# Maximum film thickness for full depletion

## Problem

A uniformly doped p-type silicon film lies between a front gate oxide and a buried oxide.

| Quantity | Value |
|---|---|
| Film thickness $t_{si}$ | 50 nm |
| Acceptor density $N_A$ | 10¹⁷ cm$^{-3}$ |
| Temperature $T$ | 300 K |
| Relative static permittivity of Si | 11.7 (compiled value, Ioffe Institute, 300 K) |
| Intrinsic density $n_i$ | 10¹⁰ cm$^{-3}$ (assumed) |

The back interface causes no depletion: the electric field in the silicon is held at zero there.

1. Find the largest thickness at which the film is fully depleted at front threshold. Is the given film fully depleted?
2. At what front surface potential does the depletion edge reach the back interface, and what is the back potential at threshold?
3. How far can the doping be raised before the film stops being fully depleted at threshold?

## Premises and conventions

- The coordinate $x$ runs from the front interface ($x=0$) to the back interface ($x=t_{si}$).
- The film is in equilibrium with one flat Fermi level, and carriers follow Boltzmann statistics.
- The potential $\psi$ is zero where the hole density equals $N_A$, as in neutral film.
- All acceptors are ionised. In the depleted region the charge density is $-qN_A$, with mobile carriers left out.
- Front threshold is the point where the electron density at the front surface equals $N_A$.

## Derivation

**Surface potential at threshold.** Define $\phi_F$ by $N_A = n_i e^{q\phi_F/kT}$, so that

$$\phi_F=\frac{kT}{q}\ln\frac{N_A}{n_i}.$$

The carrier densities at potential $\psi$ are then

$$p=n_i e^{q(\phi_F-\psi)/kT},\qquad n=n_i e^{q(\psi-\phi_F)/kT}.$$

Setting $n=N_A$ at the front surface requires $\psi_s-\phi_F=\phi_F$, hence $\psi_s=2\phi_F$.

**Depletion width.** Suppose the depletion edge is at $x=W$, with neutral film behind it. Poisson's equation and its boundary conditions are

$$\frac{d^2\psi}{dx^2}=\frac{qN_A}{\varepsilon_{si}},\qquad \psi(W)=0,\qquad \psi'(W)=0.$$

Integrating twice from the edge gives

$$\psi(x)=\frac{qN_A}{2\varepsilon_{si}}(W-x)^2,\qquad \psi_s=\frac{qN_AW^2}{2\varepsilon_{si}}.$$

The width grows with $\psi_s$. At $\psi_s=2\phi_F$ it would reach

$$W_T=\sqrt{\frac{4\varepsilon_{si}\phi_F}{qN_A}}.$$

If $t_{si}>W_T$, a neutral layer of thickness $t_{si}-W_T$ remains at threshold. If $t_{si}<W_T$, the edge reaches the back interface before threshold. At equality it arrives exactly at threshold. The condition for full depletion at threshold is therefore

$$t_{si}\le W_T .$$

## Solution

**1. Thickness limit.** The thermal voltage is $kT/q$ = 0.02585 V and $\ln(N_A/n_i)$ = 16.12, so

$\phi_F$ = 0.02585 V × 16.12 = 0.4167 V.

The permittivity is $\varepsilon_{si}$ = 1.036 × 10⁻¹⁰ F/m. Since 1 F·V = 1 C, the two parts of the fraction are

- $4\varepsilon_{si}\phi_F$ = 1.727 × 10⁻¹⁰ C/m
- $qN_A$ = 1.602 × 10⁴ C/m$^3$

Their ratio is $W_T^2$ = 1.078 × 10⁻¹⁴ m$^2$, which gives

**$W_T$ = 104 nm.**

The 50 nm film is thinner than this, so it is fully depleted at front threshold. The numerical limit belongs to the model with the assumed $n_i$.

**2. Potentials in the given film.** The edge reaches the back interface when $W=t_{si}$:

$$\psi_{s,\mathrm{full}}=\frac{qN_At_{si}^2}{2\varepsilon_{si}}$$

This equals **0.193 V**, below the threshold value $2\phi_F$ = 0.833 V.

Beyond that point the acceptor charge fixes the curvature through Poisson's equation, and the zero field at the back excludes a term linear in $t_{si}-x$. Only the constant $\psi_b$, the back potential, can rise, so the whole profile shifts upwards:

$$\psi(x)=\psi_b+\frac{qN_A}{2\varepsilon_{si}}(t_{si}-x)^2.$$

At threshold, $\psi_b=2\phi_F-\psi_{s,\mathrm{full}}$ = **0.640 V**. The hole density at the back is then $N_Ae^{-q\psi_b/kT}$, a fraction 1.8 × 10⁻¹¹ of $N_A$.

**3. Doping limit.** Setting $W_T=t_{si}$ and keeping the doping dependence of $\phi_F$ gives an implicit equation for the limiting density $N$:

$$N=N_0\ln\frac{N}{n_i},\qquad N_0=\frac{4\varepsilon_{si}kT}{q^2t_{si}^2}.$$

Here $N_0$ = 2.67 × 10¹⁶ cm$^{-3}$. To select the right root, write $u=N/n_i$. Then $W_T^2$ is proportional to $(\ln u)/u$, and

$$\frac{d}{du}\frac{\ln u}{u}=\frac{1-\ln u}{u^2}<0\quad\text{for }u>e.$$

The given doping lies above $e\,n_i$, so $W_T$ falls steadily as the doping rises from there. It meets $t_{si}$ once, at

**$N$ = 4.73 × 10¹⁷ cm$^{-3}$.**

From the given doping up to this density, the film is fully depleted at threshold. Above it, a neutral layer remains at the back. This limit too rests on the assumed $n_i$.

Setting $W_T=t_{si}$ amounts to finding where the falling curve of $W_T$ against doping, plotted for 300 K and $n_i$ = 10¹⁰ cm$^{-3}$, crosses the horizontal line at the film thickness of 50 nm. To the left of the crossing $W_T$ exceeds $t_{si}$ and the film is fully depleted at threshold; to the right $W_T$ is smaller and a neutral layer remains.

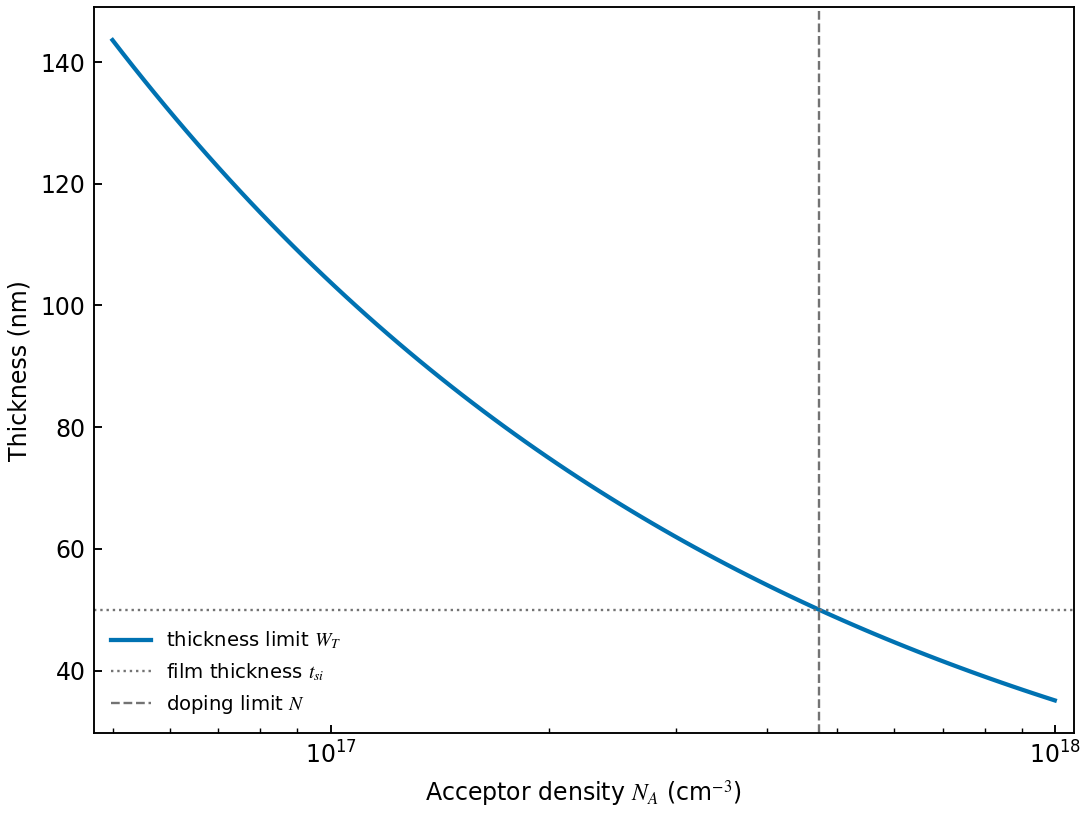

